Why does a large mobility gain buy so little saturated current in a nanosheet?

I have data, made up for an exercise, on two nanosheet transistors with different interface roughness. Both are at T = 300 K, with mobile charge Q = 0.08 μC/cm² at the top of the source barrier. The mobilities and saturated currents per width are:

Rough: μ₁ = 200 cm²/(V s), I₁ = 56.7 μA/μm
Smooth: μ₂ = 300 cm²/(V s), I₂ = 65.7 μA/μm

The relative standard errors are independent: σ_I = 1% per current, σ_μ = 2% per mobility and σ_Q = 3% for the shared charge. Mobility rises by 50%, but current by 16%. Can I infer how ballistic the devices are, and how reliably?

Answer

Yes, within a backscattering model. Assume nondegenerate carriers in one parabolic band of mass m, no series resistance and no injection from the drain. Let both devices share m and the critical length ℓ over which backscattering returns carriers to the source.

Forward and returning carriers are taken to have the mean one-way speed v_T = √(2kT/πm), the ballistic injection velocity. With mean free path λ, the returning fraction is taken as r = ℓ/(ℓ + λ). The two fluxes add in the charge and subtract in the current, so I = Qv with v = v_T(1 − r)/(1 + r). With D = v_Tλ/2 = μkT/q, where q is the elementary charge,

1/v = 1/v_T + ℓ/D.

Define the ballistic ratio B = v/v_T, so that vℓ/D = 1 − B. Differentiating at fixed T gives

d ln v = B d ln v_T + (1 − B)(d ln μ − d ln ℓ). (1)

At fixed Q and ℓ, therefore,

d ln I = B d ln v_T + (1 − B) d ln μ.

At unchanged mass v_T is constant, and the fraction 1 − B of a small relative mobility gain reaches the current.

Inferring the parameters

Your step is finite, so put g = μ₂/μ₁ and G = I₂/I₁. Smoothing divides ℓ/D by g, giving 1/G = B₁ + (1 − B₁)/g. For 1 < G < g, the solution has positive v_T and ℓ:

B₁ = (g/G − 1)/(g − 1) = 0.59
B₂ = GB₁ = 0.68
v_T = I₁/(QB₁) = 1.2 × 10⁷ cm/s
ℓ = (1 − B₁)D₁Q/I₁ = 3.0 nm
m = 2kT/(πv_T²) = 0.20 electron masses

In this model, infinite mobility would raise the current to Qv_T = 96 μA/μm.

The current bends away from the diffusive line QD/ℓ and flattens toward this ceiling as mobility rises, shown here on logarithmic axes with Q, T and the inferred v_T and ℓ held fixed. The two limits cross at μ = 140 cm²/(V s), where B = 1/2. Both devices lie beyond that crossing, where the slope 1 − B has fallen to 0.41 for the rough one and 0.32 for the smooth one.

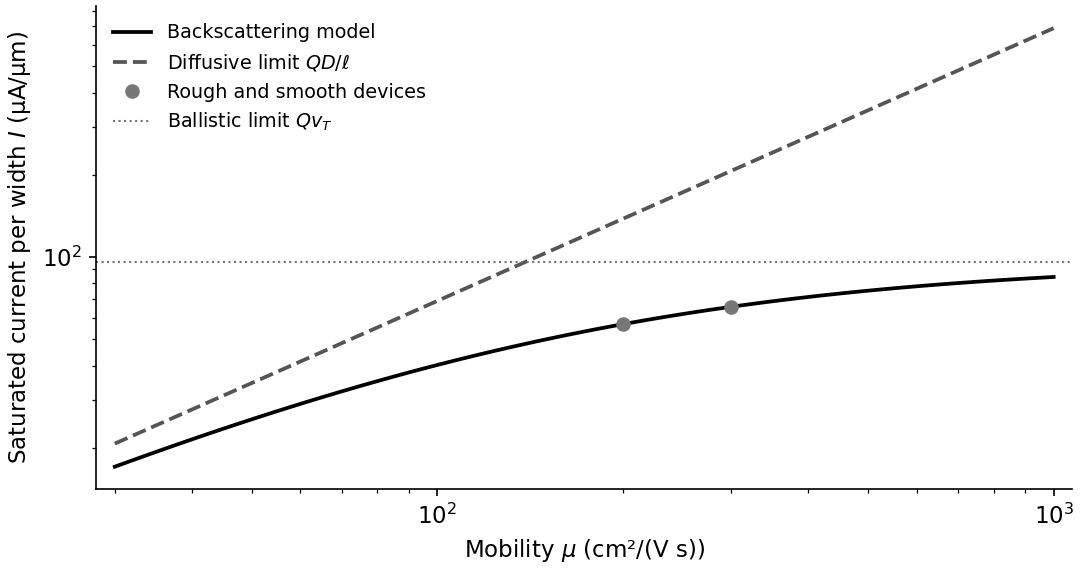

Propagating the errors

Work to first order in the data errors δ, treating T as error-free. Applying (1) to each device i gives

Bᵢ δ ln v_T − (1 − Bᵢ) δ ln ℓ = eᵢ,

where eᵢ = δ ln Iᵢ − δ ln Q − (1 − Bᵢ) δ ln μᵢ. With Δ = B₂ − B₁ = 0.093, the solution is

δ ln v_T = [(1 − B₁)e₂ − (1 − B₂)e₁]/Δ,
δ ln ℓ = (B₁e₂ − B₂e₁)/Δ.

The charge error shifts both eᵢ equally, so it enters these with coefficients −1 and +1. Writing sᵢ² = σ_I² + (1 − Bᵢ)²σ_μ² and adding variances,

σ²(ln v_T) = [(1 − B₂)²s₁² + (1 − B₁)²s₂²]/Δ² + σ_Q²,
σ²(ln ℓ) = (B₂²s₁² + B₁²s₂²)/Δ² + σ_Q².

The relative errors are 7.4% for v_T and 12% for ℓ. Since m ∝ v_T⁻², that of m is 15%.

In δ ln B₁ = δ ln I₁ − δ ln Q − δ ln v_T the charge error cancels:

δ ln B₁ = (1 − B₁)[(1 − B₂) δ ln g − δ ln G]/Δ.

Hence σ(ln B₁) = √2 (1 − B₁)s₂/Δ, and B₁ = 0.59 ± 0.04. The rough device passes on a fraction 0.41 ± 0.04 of a small mobility gain.